# Does the ranking of fluorinating agents depend on the oxide?

**Question**

I want to convert the surface of yttrium oxide to yttrium fluoride at 650 K, as the modification step of a vapour etch. I have two candidate agents: HF, which leaves as H₂O, and COF₂, which leaves as CO₂. I can work out a reaction free energy for each. Do I have to repeat the comparison for every other oxide on the wafer, or is there one ranking of the agents that holds for all of them? If there is one, what exactly must be kept fixed?

---

**Answer**

One ranking holds for all oxides, provided that each oxide gives the same solid fluoride with both agents, that free energies are counted per O exchanged for 2 F, and that the temperature and the partial pressures of agents *and* gaseous products are fixed. The solids then contribute the same term to both reactions, and the difference contains gas properties alone. Whether a given agent converts a given oxide still depends on the oxide.

## Premises and conventions

1. The oxide is $\mathrm{M}_a\mathrm{O}_b$ and the fluoride is $\mathrm{MF}_v$. The metal keeps its valence, so $av=2b$.
2. For a given oxide, both agents start from the same solid oxide and produce the same solid fluoride, each in the same state (temperature, stress, composition).
3. The gases are ideal. $p_j$ is the partial pressure of species $j$, HF is counted as the monomer, and the standard pressure is $p^\circ$ = 10⁵ Pa.
4. $\Delta G$ is the Gibbs energy change per mole of reaction at fixed temperature, pressure and composition, that is, $\Delta G=(\partial G/\partial \xi)_{T,P}$ with extent $\xi$. One mole of reaction exchanges one mole of O for two moles of F.
5. "Agent B ranks above agent A" means that $\Delta G_B<\Delta G_A$ on the same oxide. "Converts" means $\Delta G<0$. These are statements about free energy; no rate enters the premises.

## Step 1: write both reactions per exchanged O

Dividing the oxide formula by $b$ leaves one O to exchange:

$$\tfrac1b\,\mathrm{M}_a\mathrm{O}_b+2\,\mathrm{HF}\;\to\;\tfrac ab\,\mathrm{MF}_v+\mathrm{H_2O}\qquad(\mathrm H)$$

$$\tfrac1b\,\mathrm{M}_a\mathrm{O}_b+\mathrm{COF_2}\;\to\;\tfrac ab\,\mathrm{MF}_v+\mathrm{CO_2}\qquad(\mathrm C)$$

The metal balances because $a/b$ moles stand on each side. Fluorine balances because the fluoride holds $(a/b)v=2$ moles of F. Oxygen balances in (H) as $1=1$ and in (C) as $1+1=2$. Hydrogen and carbon balance by inspection.

For yttrium oxide, $a=2$, $b=3$ and $v=3$, so (H) reads

$$\tfrac13\,\mathrm{Y_2O_3}+2\,\mathrm{HF}\to\tfrac23\,\mathrm{YF_3}+\mathrm{H_2O}.$$

The solid part is identical in (H) and (C). This is what the common normalisation achieves.

## Step 2: express the free energies through chemical potentials

At fixed temperature and total pressure, $dG=\sum_j\mu_j\,dn_j$. A reaction with stoichiometric numbers $\nu_j$ (positive for products) changes the amounts by $dn_j=\nu_j\,d\xi$. Hence

$$\Delta G=\sum_j\nu_j\mu_j .$$

For an ideal gas at fixed temperature, $d\mu=(RT/p)\,dp$. Integrating from $p^\circ$ to $p_j$ gives

$$\mu_j=\mu_j^\circ(T)+RT\ln\frac{p_j}{p^\circ},$$

and in an ideal mixture the same expression holds with the partial pressure.

Collect the solids of one oxide in a single quantity,

$$\sigma_{\mathrm M}=\tfrac ab\,\mu_{\mathrm{MF}_v}-\tfrac1b\,\mu_{\mathrm{M}_a\mathrm{O}_b},$$

and the gases of each couple in another,

$$\lambda_{\mathrm H}=\mu_{\mathrm{H_2O}}-2\mu_{\mathrm{HF}},\qquad \lambda_{\mathrm C}=\mu_{\mathrm{CO_2}}-\mu_{\mathrm{COF_2}} .$$

Then

$$\Delta G_{\mathrm H}(\mathrm M)=\sigma_{\mathrm M}+\lambda_{\mathrm H},\qquad \Delta G_{\mathrm C}(\mathrm M)=\sigma_{\mathrm M}+\lambda_{\mathrm C}.$$

Each free energy is a sum of an oxide term and a gas term, with no term that depends on both.

## Step 3: subtract

$$\boxed{\;\Delta G_{\mathrm C}(\mathrm M)-\Delta G_{\mathrm H}(\mathrm M)=\lambda_{\mathrm C}-\lambda_{\mathrm H}\equiv D\;}$$

The oxide term $\sigma_{\mathrm M}$ has cancelled. Inserting the chemical potentials gives

$$D=D^\circ(T)+RT\ln\frac{p_{\mathrm{CO_2}}\,p_{\mathrm{HF}}^2}{p_{\mathrm{COF_2}}\,p_{\mathrm{H_2O}}\,p^\circ},$$

$$D^\circ=\mu^\circ_{\mathrm{CO_2}}+2\mu^\circ_{\mathrm{HF}}-\mu^\circ_{\mathrm{COF_2}}-\mu^\circ_{\mathrm{H_2O}} .$$

The single factor $p^\circ$ in the denominator arises because the numerator has three pressures and the rest of the denominator has two.

$D$ is itself a reaction free energy. Subtracting (H) from (C) as chemical equations removes both solids and leaves

$$\mathrm{COF_2+H_2O\to CO_2+2\,HF}.$$

So the distance between the two agents is the free energy of a pure gas reaction. It can be obtained without any data on an oxide or a fluoride.

## Step 4: from one pair to a ladder

Take any agent Z whose gas couple accepts one O and delivers two F, with no other net change of elements. Let $\lambda_Z$ be the sum of chemical potentials of its gaseous products minus that of its gaseous reactants, in these amounts. The argument of Step 2 applies unchanged:

$$\Delta G_Z(\mathrm M)=\sigma_{\mathrm M}+\lambda_Z .$$

Each agent is now represented by one real number. Sorting the $\lambda_Z$ in ascending order sorts the agents from strongest to weakest, with ties where two numbers coincide. Adding $\sigma_{\mathrm M}$ shifts all numbers equally and leaves their order intact. This is the substrate-independent ladder.

The distances add:

$$\lambda_3-\lambda_1=(\lambda_3-\lambda_2)+(\lambda_2-\lambda_1).$$

For $N$ agents, $N-1$ neighbouring gaps therefore fix every pairwise comparison.

The position of the whole ladder depends on the energy zeros chosen for the elements, but the gaps don't. If a change of zeros adds $o$ to the energy counted for each O atom and $f$ to that for each F atom, every $\lambda_Z$ changes by $o-2f$, because every couple gains one O and loses two F. The hydrogen and carbon zeros cancel within their couples. The oxide term $\sigma_{\mathrm M}$ changes by $2f-o$, so $\Delta G$ is unaffected too.

## Step 5: the same ranking does not mean the same outcome

Agent Z converts oxide M if

$$\sigma_{\mathrm M}<-\lambda_Z .$$

Suppose $D<0$, so that COF₂ ranks above HF. Then:

- Every oxide that HF converts is also converted by COF₂, since $\Delta G_{\mathrm C}=\Delta G_{\mathrm H}+D<\Delta G_{\mathrm H}<0$.
- An oxide with $0<\Delta G_{\mathrm H}<-D$ is converted by COF₂ but not by HF.
- An oxide with $\Delta G_{\mathrm H}>-D$ is converted by neither.

The middle case is a window for thermodynamic selectivity. With HF, an oxide with $\Delta G_{\mathrm H}<0$ can be modified while one in the window is not. Switching to COF₂ removes this distinction. The width of the window is $|D|$, again a property of the gases.

## What has to be kept fixed

**The product pressures.** $D$ contains $p_{\mathrm{H_2O}}$ and $p_{\mathrm{CO_2}}$ as well as the agent pressures. Setting $D=0$ and solving for the water pressure gives the point at which the two agents tie:

$$p_{\mathrm{H_2O}}^{*}=\frac{p_{\mathrm{CO_2}}\,p_{\mathrm{HF}}^2}{p_{\mathrm{COF_2}}\,p^\circ}\;e^{D^\circ/RT}.$$

Below $p_{\mathrm{H_2O}}^*$ the logarithm makes $D$ positive, and HF ranks above COF₂. The exchange of ranks happens on all oxides at once, because $D$ is common to them.

**The overall pressure.** Multiplying all four partial pressures by $c$ changes the argument of the logarithm by $c^3/c^2=c$. Thus $D$ increases by $RT\ln c$. Compression at fixed gas composition moves HF up relative to COF₂.

**The temperature.** Write $D^\circ=\Delta h-T\Delta s$, where $\Delta h$ and $\Delta s$ are the standard enthalpy and entropy of the gas reaction at temperature $T$. Since $d\mu_j^\circ/dT=-s_j^\circ$ for each gas, at fixed partial pressures

$$\frac{\partial D}{\partial T}=-\Delta s+R\ln\frac{p_{\mathrm{CO_2}}\,p_{\mathrm{HF}}^2}{p_{\mathrm{COF_2}}\,p_{\mathrm{H_2O}}\,p^\circ}.$$

A ranking found at one temperature carries over to another if $D$ has the same sign there.

**A gas that has not equilibrated with itself.** If all four gases share one vessel and their mutual reaction has reached equilibrium, its free energy is zero. That free energy is $D$. The two agents then have the same $\Delta G$ on every oxide, and there is nothing left to rank.

**The normalisation.** Per formula unit of oxide, the gap is $bD$. Its sign is still common to all oxides, but its size depends on $b$. Per mole of agent, the comparison becomes

$$\Delta G_{\mathrm C}-\tfrac12\Delta G_{\mathrm H}=D+\tfrac12\Delta G_{\mathrm H}(\mathrm M),$$

because (H) consumes two HF and (C) one COF₂. The oxide term has returned, and even the sign can differ from oxide to oxide.

**The solid product.** Suppose that HF stops at an oxyfluoride MOF of a trivalent metal while COF₂ goes on to MF₃. Per exchanged O, the HF reaction is now

$$\mathrm{M_2O_3+2\,HF\to2\,MOF+H_2O},$$

with the solid term $\sigma'_{\mathrm M}=2\mu_{\mathrm{MOF}}-\mu_{\mathrm{M_2O_3}}$. The difference is

$$\Delta G_{\mathrm C}-\Delta G_{\mathrm H}=D+\sigma_{\mathrm M}-\sigma'_{\mathrm M}
=D-\Big[2\mu_{\mathrm{MOF}}-\tfrac23\mu_{\mathrm{M_2O_3}}-\tfrac23\mu_{\mathrm{MF_3}}\Big].$$

The bracket is the free energy of forming two MOF from the oxide and the fluoride. It belongs to the metal, so the gap is no longer fixed by the gases alone. The two agents rank in the same order on all the metals compared if and only if $D$ minus the bracket has the same sign for all of them.

## Numerical illustration: a model of yttrium oxide at 650 K

The thermochemical numbers below are assumed, round parameters. The results belong to this model and are not measured properties of yttrium oxide or of the gases.

**Conditions.** Each agent has a partial pressure of 100 Pa and each gaseous product one of 1 Pa.

**Gas reaction.** For $\mathrm{COF_2+H_2O\to CO_2+2\,HF}$ at this temperature, take an assumed $\Delta h$ = −60 kJ/mol and an assumed $\Delta s$ = 110 J/(mol K). Then

- $D^\circ=\Delta h-T\Delta s$ = -131.5 kJ/mol;
- the pressure term is -37.3 kJ/mol;
- their sum is $D$ = -168.8 kJ/mol.

$D$ is negative, so COF₂ ranks above HF. No oxide has been mentioned so far in the calculation.

**Oxides.** For reaction (H) with the gases at $p^\circ$, assume a free energy of −120 kJ/mol per exchanged O for the model yttrium oxide. For comparison, assume 60 kJ/mol for a second, hypothetical oxide X. The pressures add $RT\ln[p_{\mathrm{H_2O}}p^\circ/p_{\mathrm{HF}}^2]$ = 12.4 kJ/mol to both. Adding $D$ then gives the COF₂ column:

| Oxide | $\Delta G_{\mathrm H}$ (kJ/mol) | $\Delta G_{\mathrm C}$ (kJ/mol) |
|---|---|---|
| model yttrium oxide | -107.6 | -276.4 |
| oxide X | 72.4 | -96.4 |

Both agents convert the model yttrium oxide. Oxide X lies in the selectivity window: COF₂ converts it and HF does not. The ranking and the gap are the same in both rows.

**How firmly the ranking stands.** With the other three pressures fixed, the agents tie at $p_{\mathrm{H_2O}}^*$ = 2.71 × 10⁻¹⁴ Pa, below the chosen water pressure. The temperature slope of $D$ is -167.4 J/(mol K), so at these pressures a small rise in temperature widens the gap in favour of COF₂. In this model, then, COF₂ stands above HF at 650 K and the stated pressures, for yttrium oxide and for every other oxide that meets the premises.

HF and COF₂ are compared here on both model oxides as the water pressure varies, at 650 K with each agent at 100 Pa and CO₂ at 1 Pa. Rising water pressure raises $\Delta G_{\mathrm H}$ and leaves $\Delta G_{\mathrm C}$ unchanged, so the two lines of each oxide cross. Both crossings lie at the same pressure, $p_{\mathrm{H_2O}}^*$ = 2.71 × 10⁻¹⁴ Pa, although the two oxides differ in $\Delta G$ there.

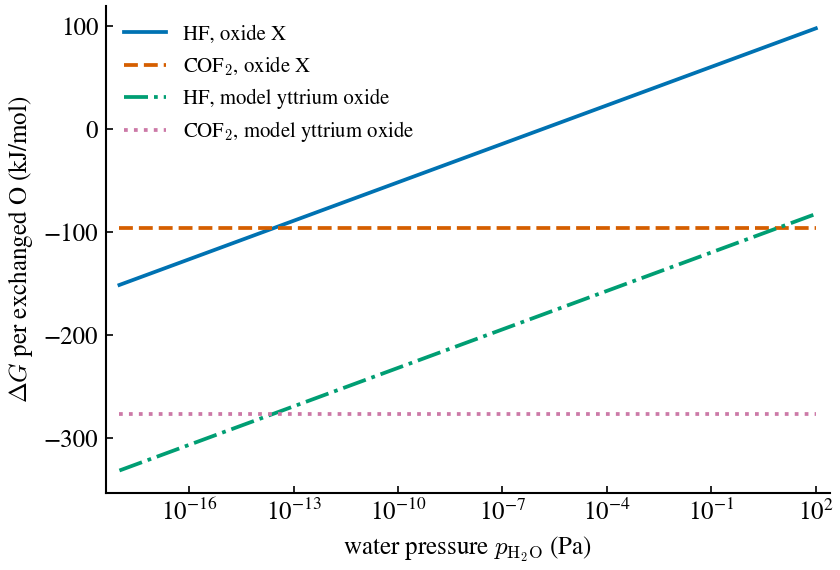

